\section*{Shear-lag stress in a continuous elastic die attach}

\subsection*{1. The joint and the premises}

A die (adherend 1, thickness $t_1$) lies on a substrate (adherend 2, thickness $t_2$). A continuous bond layer of thickness $h$ joins them over $-L\le x\le L$, so $L$ is the half-length of the joint. The $z$ axis points from the substrate to the die. Nothing depends on the width coordinate $y$, and forces are taken per unit width. Adherend $i$ has Young's modulus $E_i$ and linear expansion coefficient $\alpha_i$, and the bond has shear modulus $G$. Tensile stress is positive, and a prime denotes $d/dx$.

The results hold under six premises.

\begin{description}
\item[P1.] The joint is free of stress at a reference temperature. It is brought to a uniform temperature that differs from the reference by $\Delta T$, positive for heating, and is in static equilibrium without body forces.
\item[P2.] All materials are linearly elastic and strains are small. Moduli, expansion coefficients and thicknesses depend neither on $x$ nor on temperature.
\item[P3.] The adherends are held flat. A frictionless constraint keeps their displacement along $z$ independent of $x$. It supplies the normal forces and bending moments needed for this, and no force along $x$.
\item[P4.] Each adherend is a bar. Its displacement $u_i(x)$ along $x$ is the same throughout its thickness, and its axial strain is the thermal strain plus the elastic strain of a uniaxial stress. Stresses along $y$ and $z$ are left out of this strain law.
\item[P5.] The bond is a shear layer. It carries no axial stress $\sigma_{xx}$, its displacement along $z$ is independent of $x$, and it adheres to both adherends without sliding.
\item[P6.] No axial force acts on either adherend at $x=\pm L$.
\end{description}

We define the axial stiffnesses per width and their series combination $K$,
\begin{equation}\label{eq:K}
K_1=E_1t_1,\qquad K_2=E_2t_2,\qquad \frac1K=\frac1{K_1}+\frac1{K_2},
\end{equation}
and the mismatch strain
\begin{equation}\label{eq:mismatch}
\varepsilon_m=\Delta\alpha\,\Delta T,\qquad \Delta\alpha=\alpha_2-\alpha_1 .
\end{equation}
With this convention, $\varepsilon_m$ is negative when a substrate with the larger expansion coefficient is cooled.

\subsection*{2. The strain of the adherends}

Let $N_i(x)$ be the axial force per width in adherend $i$, so that its axial stress is $\sigma_i=N_i/t_i$.

\paragraph{Predict.} Write the strain $u_i'$ in terms of $N_i$ and $\Delta T$. If the bond exerted no force, how far would a point of the substrate move relative to the point of the die above it?

\medskip
By P2 and P4, the elastic strain $\sigma_i/E_i$ and the thermal strain $\alpha_i\Delta T$ add:
\begin{equation}\label{eq:strain}
u_i'=\frac{N_i}{K_i}+\alpha_i\Delta T,\qquad i=1,2 .
\end{equation}
Define the relative displacement $s=u_2-u_1$. Subtracting the strain of the die from that of the substrate gives
\begin{equation}\label{eq:sprime}
s'=\varepsilon_m+\frac{N_2}{K_2}-\frac{N_1}{K_1}.
\end{equation}
Without forces, $s'=\varepsilon_m$. If the two centres stay aligned, then $s=\varepsilon_m x$: the free relative displacement grows in proportion to the distance from the centre. The force terms in Eq.~\eqref{eq:sprime} describe how elastic stretching of the adherends changes it.

\subsection*{3. The shear law of the bond}

\paragraph{Predict.} The lower face of the bond moves by $u_2$ and the upper face by $u_1$. Can the shear stress vary between the two faces? Use the balance of forces along $x$ inside the bond.

\medskip
That balance reads
\begin{equation}\label{eq:bondeq}
\frac{\partial\sigma_{xx}}{\partial x}+\frac{\partial\sigma_{xz}}{\partial z}=0 .
\end{equation}
The first term vanishes by P5, so $\sigma_{xz}$ is independent of $z$. Let $u$ and $w$ be the displacements of the bond along $x$ and $z$. Hooke's law in shear is $\sigma_{xz}=G(\partial u/\partial z+\partial w/\partial x)$, and $\partial w/\partial x=0$ by P5. Hence $u$ is linear in $z$. Adhesion fixes its values on the two faces, which gives $\sigma_{xz}=G(u_1-u_2)/h$.

We define $\tau$ as the force per area that the bond exerts on the die in the $+x$ direction. The lower face of the die has its outward normal along $-z$, so $\tau=-\sigma_{xz}$ and
\begin{equation}\label{eq:bond}
\tau=\frac{G}{h}\,(u_2-u_1)=\frac{G}{h}\,s .
\end{equation}
Where the substrate has moved farther along $+x$ than the die, the bond drags the die along $+x$. The upper face of the substrate has the opposite normal and receives the force $-\tau$ per area.

\subsection*{4. Equilibrium of the adherends}

\paragraph{Predict.} Cut a slice of the die between $x$ and $x+dx$ and list the axial forces on it. Is $N_1'$ equal to $+\tau$ or to $-\tau$? What follows for the sum $N_1+N_2$?

\medskip
The material on the right pulls with $N_1(x+dx)$, the material on the left with $-N_1(x)$, and the bond adds $\tau\,dx$. The constraint adds nothing along $x$, by P3. The three forces sum to zero. For the substrate the same argument holds with $-\tau$ in place of $\tau$. Dividing by $dx$ and letting $dx\to0$ gives
\begin{equation}\label{eq:equil}
N_1'=-\tau,\qquad N_2'=+\tau .
\end{equation}
Adding the two equations shows that $N_1+N_2$ is constant. By P6 it is zero at the ends, so
\begin{equation}\label{eq:sum}
N_2(x)=-N_1(x)
\end{equation}
along the whole joint. A net tension in one adherend is balanced by an equal compression in the other.

\subsection*{5. One equation for the shear stress}

\paragraph{Predict.} Combine Eqs.~\eqref{eq:sprime}, \eqref{eq:bond} and \eqref{eq:sum}. Do the stiffnesses of the adherends add, or do their reciprocals? Will the solutions for $\tau$ be oscillating or exponential?

\medskip
Both adherends carry a force of the same magnitude, so their compliances $1/K_i$ add. Putting Eq.~\eqref{eq:sum} into Eq.~\eqref{eq:sprime} gives $s'=\varepsilon_m-N_1/K$. Since $G/h$ is constant by P2, the derivative of Eq.~\eqref{eq:bond} is
\begin{equation}\label{eq:first}
\tau'=\frac{G}{h}\left(\varepsilon_m-\frac{N_1}{K}\right).
\end{equation}
Differentiate once more. The mismatch strain is uniform by P1 and P2 and drops out, while $N_1'=-\tau$ by Eq.~\eqref{eq:equil}. The two minus signs cancel:
\begin{equation}\label{eq:ode}
\tau''=b^2\tau,\qquad
b^2=\frac{G}{hK}=\frac{G}{h}\left(\frac1{E_1t_1}+\frac1{E_2t_2}\right).
\end{equation}
Because $b^2>0$, the solutions are real exponentials. We take $b$ as the positive root. The ratio $G/h$ is a stress divided by a length and $K$ is a stress times a length, so $1/b$ is a length, called the transfer length. It increases with the stiffness of the adherends and with the thickness of the bond, and decreases with $G$.

\subsection*{6. End conditions and solution}

\paragraph{Predict.} The temperature change does not appear in Eq.~\eqref{eq:ode}, so it has to enter through the end conditions. Does P6 fix $\tau$ at the ends, or its slope?

\medskip
P6 states that $N_1(\pm L)=0$. In Eq.~\eqref{eq:first} this fixes the slope:
\begin{equation}\label{eq:bc}
\tau'(L)=\tau'(-L)=\frac{G\varepsilon_m}{h}.
\end{equation}
These are the two conditions that a second-order equation requires. The shear layer of P5 therefore takes no further condition on its end faces, and $\tau(\pm L)$ is an outcome of the model.

The general solution of Eq.~\eqref{eq:ode} is
\begin{equation}\label{eq:general}
\tau=A\sinh bx+B\cosh bx .
\end{equation}

\paragraph{Predict.} One of the two constants vanishes. Decide which from the fact that the slopes at the two ends are equal.

\medskip
Inserting Eq.~\eqref{eq:general} into Eq.~\eqref{eq:bc} gives the pair
\begin{equation}\label{eq:pair}
Ab\cosh bL\pm Bb\sinh bL=\frac{G\varepsilon_m}{h}.
\end{equation}
Their difference is $2Bb\sinh bL=0$, and $bL>0$, so $B=0$. Their sum gives $A=G\varepsilon_m/(hb\cosh bL)$. Both constants are determined, so the solution is unique. The shear-lag stress is
\begin{equation}\label{eq:tau}
\boxed{\;\tau(x)=\frac{G\,\Delta\alpha\,\Delta T}{h\,b}\,\frac{\sinh bx}{\cosh bL}\;}
\end{equation}
with $b$ from Eq.~\eqref{eq:ode}. It is odd in $x$, so it vanishes at the centre and exerts no net force on the die. Its magnitude grows with $|x|$ and is largest at the two ends.

\subsection*{7. Axial force and displacements}

\paragraph{Predict.} The shear stress is zero at the centre of the die. Is the axial stress in the die smallest or largest there?

\medskip
Integrate $N_1'=-\tau$ from $x$ to the free end, where $N_1=0$, and use $G/(hb^2)=K$:
\begin{equation}\label{eq:force}
N_1(x)=\int_x^L\tau(\xi)\,d\xi
=K\varepsilon_m\left(1-\frac{\cosh bx}{\cosh bL}\right).
\end{equation}
The bracket is zero at the ends and largest at $x=0$. The axial stress $\sigma_1=N_1/t_1$ thus has its largest magnitude at the centre, where it balances the shear accumulated over a whole half of the bond. It has the sign of $\varepsilon_m$: cooling on a substrate with the larger expansion coefficient compresses the die.

Equation~\eqref{eq:ode} was obtained by differentiation, so we confirm that the solution also satisfies the original equations. Since $\tau(0)=0$, the two centres have the same displacement, and we remove a rigid translation by setting $u_1(0)=u_2(0)=0$. Integrating Eq.~\eqref{eq:strain} with $N_2=-N_1$ gives
\begin{equation}\label{eq:disp}
u_1=\alpha_1\Delta T\,x+\frac{K\varepsilon_m}{K_1}\,g(x),\qquad
u_2=\alpha_2\Delta T\,x-\frac{K\varepsilon_m}{K_2}\,g(x),
\end{equation}
where
\begin{equation}\label{eq:g}
g(x)=x-\frac{\sinh bx}{b\cosh bL}.
\end{equation}
By Eq.~\eqref{eq:K}, $K/K_1+K/K_2=1$, so
\begin{equation}\label{eq:s}
s=\varepsilon_m\,[x-g(x)]=\frac{\varepsilon_m\sinh bx}{b\cosh bL}.
\end{equation}
Multiplying by $G/h$ returns Eq.~\eqref{eq:tau}, as the bond law requires. Of the free relative displacement $\varepsilon_m x$, the part $\varepsilon_m g$ is taken up by stretching of the adherends and the rest by shear of the bond.

\subsection*{8. Short and long bonds}

Define the dimensionless half-length $\lambda=bL$. Setting $x=L$ in Eq.~\eqref{eq:tau} and using $G/(hb)=\sqrt{GK/h}$ gives two forms of the peak stress:
\begin{equation}\label{eq:peak}
\tau_{\max}=\frac{G|\varepsilon_m|L}{h}\,\frac{\tanh\lambda}{\lambda}
=|\varepsilon_m|\sqrt{\frac{GK}{h}}\,\tanh\lambda .
\end{equation}

\paragraph{Predict.} The free relative displacement at the end is proportional to $L$. Does the peak stress also grow without bound as the die is made longer?

\medskip
First let $\lambda\to0$ by making the adherends stiff at fixed $G$, $h$ and $L$. Then $(\sinh bx)/b\to x$ and $\cosh bL\to1$. In Eq.~\eqref{eq:force} the bracket begins with $b^2(L^2-x^2)/2$, and $Kb^2=G/h$. Hence
\begin{equation}\label{eq:short}
\tau\to\frac{G\varepsilon_m x}{h},\qquad
N_1\to\frac{G\varepsilon_m}{2h}\,(L^2-x^2).
\end{equation}
In this short-bond limit the bond takes up the whole free relative displacement, and the peak stress is $\tau_{\rm short}=G|\varepsilon_m|L/h$.

Now let $L\to\infty$ at fixed $b$ and at a fixed distance $d=L-x$ from the end. Writing the hyperbolic functions as exponentials gives
\begin{equation}\label{eq:expo}
\frac{\sinh b(L-d)}{\cosh bL}
=\frac{e^{-bd}-e^{-2\lambda+bd}}{1+e^{-2\lambda}}\to e^{-bd}.
\end{equation}
The ratio $\cosh b(L-d)/\cosh bL$ has a plus sign in the numerator and the same limit. Therefore
\begin{equation}\label{eq:long}
\tau\to\varepsilon_m\sqrt{\frac{GK}{h}}\;e^{-bd},\qquad
N_1\to K\varepsilon_m\left(1-e^{-bd}\right).
\end{equation}
The shear decays inward over the transfer length $1/b$. Farther in, $N_1$ approaches $K\varepsilon_m$, for which $s'=0$ and the two adherends have the same strain. The peak stress saturates at $\tau_{\rm long}=|\varepsilon_m|\sqrt{GK/h}$, which does not contain $L$.

Since $\tanh\lambda<\lambda$ and $\tanh\lambda<1$ for $\lambda>0$, both $\tau_{\rm short}$ and $\tau_{\rm long}$ are upper bounds on $\tau_{\max}$. Their ratio is $\tau_{\rm short}/\tau_{\rm long}=\lambda$, so the first is the tighter bound for $\lambda<1$ and the second for $\lambda>1$.

\paragraph{Predict.} Equation~\eqref{eq:tau} has $h$ in its denominator. Does doubling the bond thickness halve the peak stress?

\medskip
The thickness also enters through $\lambda\propto h^{-1/2}$. Take the logarithm of the second form in Eq.~\eqref{eq:peak} and use $d\ln(\tanh\lambda)/d\ln\lambda=2\lambda/\sinh2\lambda$:
\begin{equation}\label{eq:slope}
\frac{\partial\ln\tau_{\max}}{\partial\ln h}
=-\frac12\left(1+\frac{2\lambda}{\sinh2\lambda}\right).
\end{equation}
Because $\sinh2\lambda>2\lambda$, this slope lies between $-1$ and $-1/2$. Doubling $h$ thus multiplies the peak stress by a factor between $1/2$, the short-bond limit, and $1/\sqrt2$, the long-bond limit. The bond enters $\tau$ through the ratio $G/h$, so halving $G$ has the same effect.

\subsection*{9. A clad substrate as one adherend}

Let the substrate consist of layers $j$ with moduli $E_j$, thicknesses $t_j$ and expansion coefficients $\alpha_j$, where $j$ labels the layers and not the adherends. We extend P4 by requiring that all layers share the displacement $u_2(x)$. By P1 they are free of stress at the same reference temperature.

\paragraph{Predict.} Which average of the $\alpha_j$ takes the place of $\alpha_2$? Are the weights the thicknesses or the stiffnesses?

\medskip
Layer $j$ carries the stress $\sigma_j=E_j(u_2'-\alpha_j\Delta T)$. Summing the forces $t_j\sigma_j$ gives
\begin{equation}\label{eq:stack}
N_2=u_2'\sum_jE_jt_j-\Delta T\sum_jE_jt_j\alpha_j .
\end{equation}
Solved for $u_2'$, this has the form of Eq.~\eqref{eq:strain} with
\begin{equation}\label{eq:eff}
K_2=\sum_jE_jt_j,\qquad
\alpha_2=\frac{1}{K_2}\sum_jE_jt_j\alpha_j .
\end{equation}
The weights are the stiffnesses. All the results above carry over with this $K_2$ in place of $E_2t_2$. Substituting $u_2'$ back gives the stress in each layer:
\begin{equation}\label{eq:layer}
\sigma_j=E_j\left[\frac{N_2}{K_2}+(\alpha_2-\alpha_j)\Delta T\right].
\end{equation}
The first term is the load passed on by the bond, and the second is the mismatch within the substrate.

\subsection*{10. Illustration: a SiC die sintered to a copper-clad ceramic}

Consider a model joint that obeys P1 to P6. The die has thickness $t_1=0.2$~mm and half-length $L=2.5$~mm. The sintered silver bond has $h=0.05$~mm. The substrate is a ceramic plate 0.3~mm thick, clad on each side with 0.3~mm of copper. The joint is cooled from its stress-free state, with $\Delta T=-100$~K.

For the die, which stands for SiC, we assume $E_1=400$~GPa and $\alpha_1=4$~ppm/K. For the ceramic we assume a modulus of 300~GPa and an expansion coefficient of 3~ppm/K. For the sintered layer we assume a shear modulus of 0.2 times that of dense silver. The results rest on these assumed parameters and belong to the model.

The compiled room-temperature elastic constants $(C_{11},C_{12},C_{44})$ are (168.3, 121.2, 75.7)~GPa for copper and (123.99, 93.67, 46.12)~GPa for silver (Blaschke). The compiled expansion coefficient of copper at 293~K is 16.5~ppm/K (Kaye and Laby Online, NPL). By P2 we hold these values fixed during cooling.

We treat both dense metals as isotropic aggregates of randomly oriented cubic grains. For the shear modulus $\mu$ we adopt the Hill mean $\mu=(\mu_V+\mu_R)/2$ of the Voigt and Reuss averages,
\begin{equation}\label{eq:hill}
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.
\end{equation}
The bulk modulus is $B_0=(C_{11}+2C_{12})/3$, and isotropic elasticity gives $E=9B_0\mu/(3B_0+\mu)$. Copper then has $E=128$~GPa. Dense silver has $\mu=29.6$~GPa, so the bond has $G=5.91$~GPa.

Equations~\eqref{eq:K} and \eqref{eq:eff} give $K_1=80$~GPa\,mm, $K_2=167$~GPa\,mm, $K=54.0$~GPa\,mm and $\alpha_2=9.21$~ppm/K. The mismatch strain is $\varepsilon_m=-521$~ppm. From Eq.~\eqref{eq:ode}, the transfer length is $1/b=0.676$~mm, and $\lambda=3.70$.

\paragraph{Predict.} Which of the two bounds is closer to the peak stress? What are the signs of $\tau$ and $\sigma_1$ for $0<x<L$?

\medskip
Since $\lambda>1$, the long-bond value is closer. Equation~\eqref{eq:peak} gives
\begin{equation}\label{eq:number}
\tau_{\max}=41.6\ \mathrm{MPa},
\end{equation}
which is 0.12\,\% below $\tau_{\rm long}$. The short-bond bound is $\tau_{\rm short}=154$~MPa. Because $\varepsilon_m<0$, both $\tau$ and $\sigma_1$ are negative for $0<x<L$: the bond pushes the die toward its centre and compresses it. Equations~\eqref{eq:tau} and \eqref{eq:force} give the profiles.

\begin{center}
\begin{tabular}{ccc}
\hline
$x/L$ & $\tau$ (MPa) & $\sigma_1$ (MPa)\\
\hline
$0$ & $0$ & $-134$\\
$1/4$ & $-2.19$ & $-131$\\
$1/2$ & $-6.39$ & $-118$\\
$3/4$ & $-16.4$ & $-84.7$\\
$9/10$ & $-28.7$ & $-43.4$\\
$1$ & $-41.6$ & $0$\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} The substrate as a whole is in tension. Is each of its layers in tension?

\medskip
At the centre, Eq.~\eqref{eq:layer} gives $114$~MPa in the copper and $-138$~MPa in the ceramic. The ceramic is compressed, because the mismatch within the substrate outweighs the tension passed on by the bond. The tension in the two copper layers balances the compression of the die and the ceramic together.

\paragraph{Predict.} Which changes the peak stress of this joint more, doubling the length of the die or doubling the thickness of the bond?

\medskip
Doubling $L$ doubles $\lambda$ and raises the peak stress by 0.12\,\%, since $\tanh\lambda$ is already close to 1. Doubling $h$ has the larger effect. It multiplies the peak stress by 0.700, close to the long-bond factor $1/\sqrt2$, and lowers it to 29.1~MPa.

The peak stress first rises along $\tau_{\rm short}$ and then levels off at $\tau_{\rm long}=41.6$~MPa when Eq.~\eqref{eq:peak} is plotted against the half-length $L$, with $h=0.05$~mm and all other parameters of the joint held fixed. The two bounds cross at the transfer length $1/b=0.676$~mm, and our die, with $L=2.5$~mm, lies well out on the plateau. The curve for a bond twice as thick is lower by a factor that goes from $1/2$ for short dies to $1/\sqrt2$ for long ones.

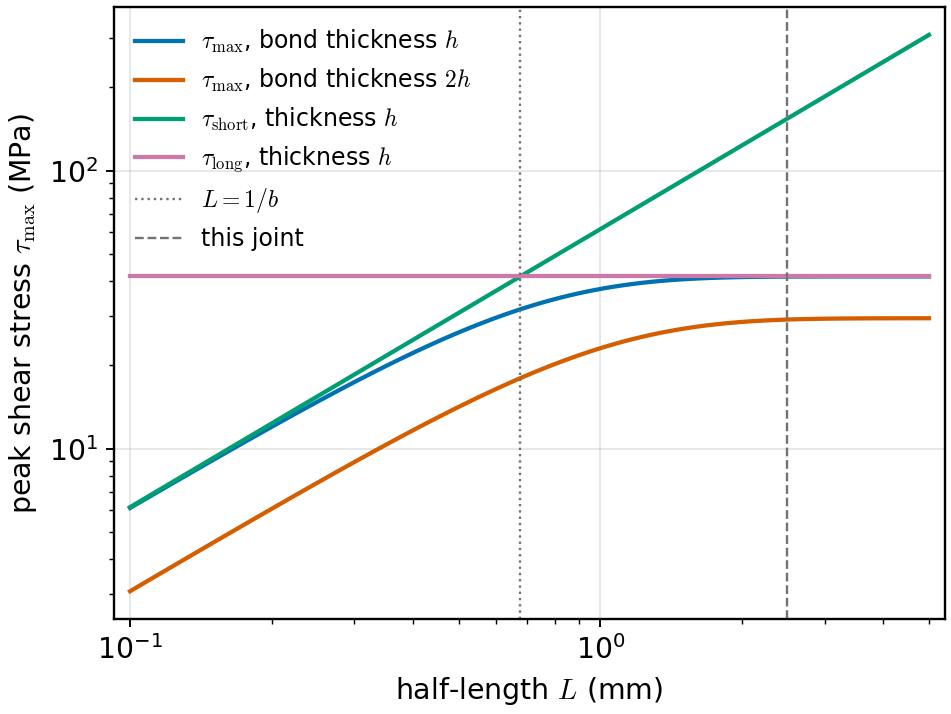

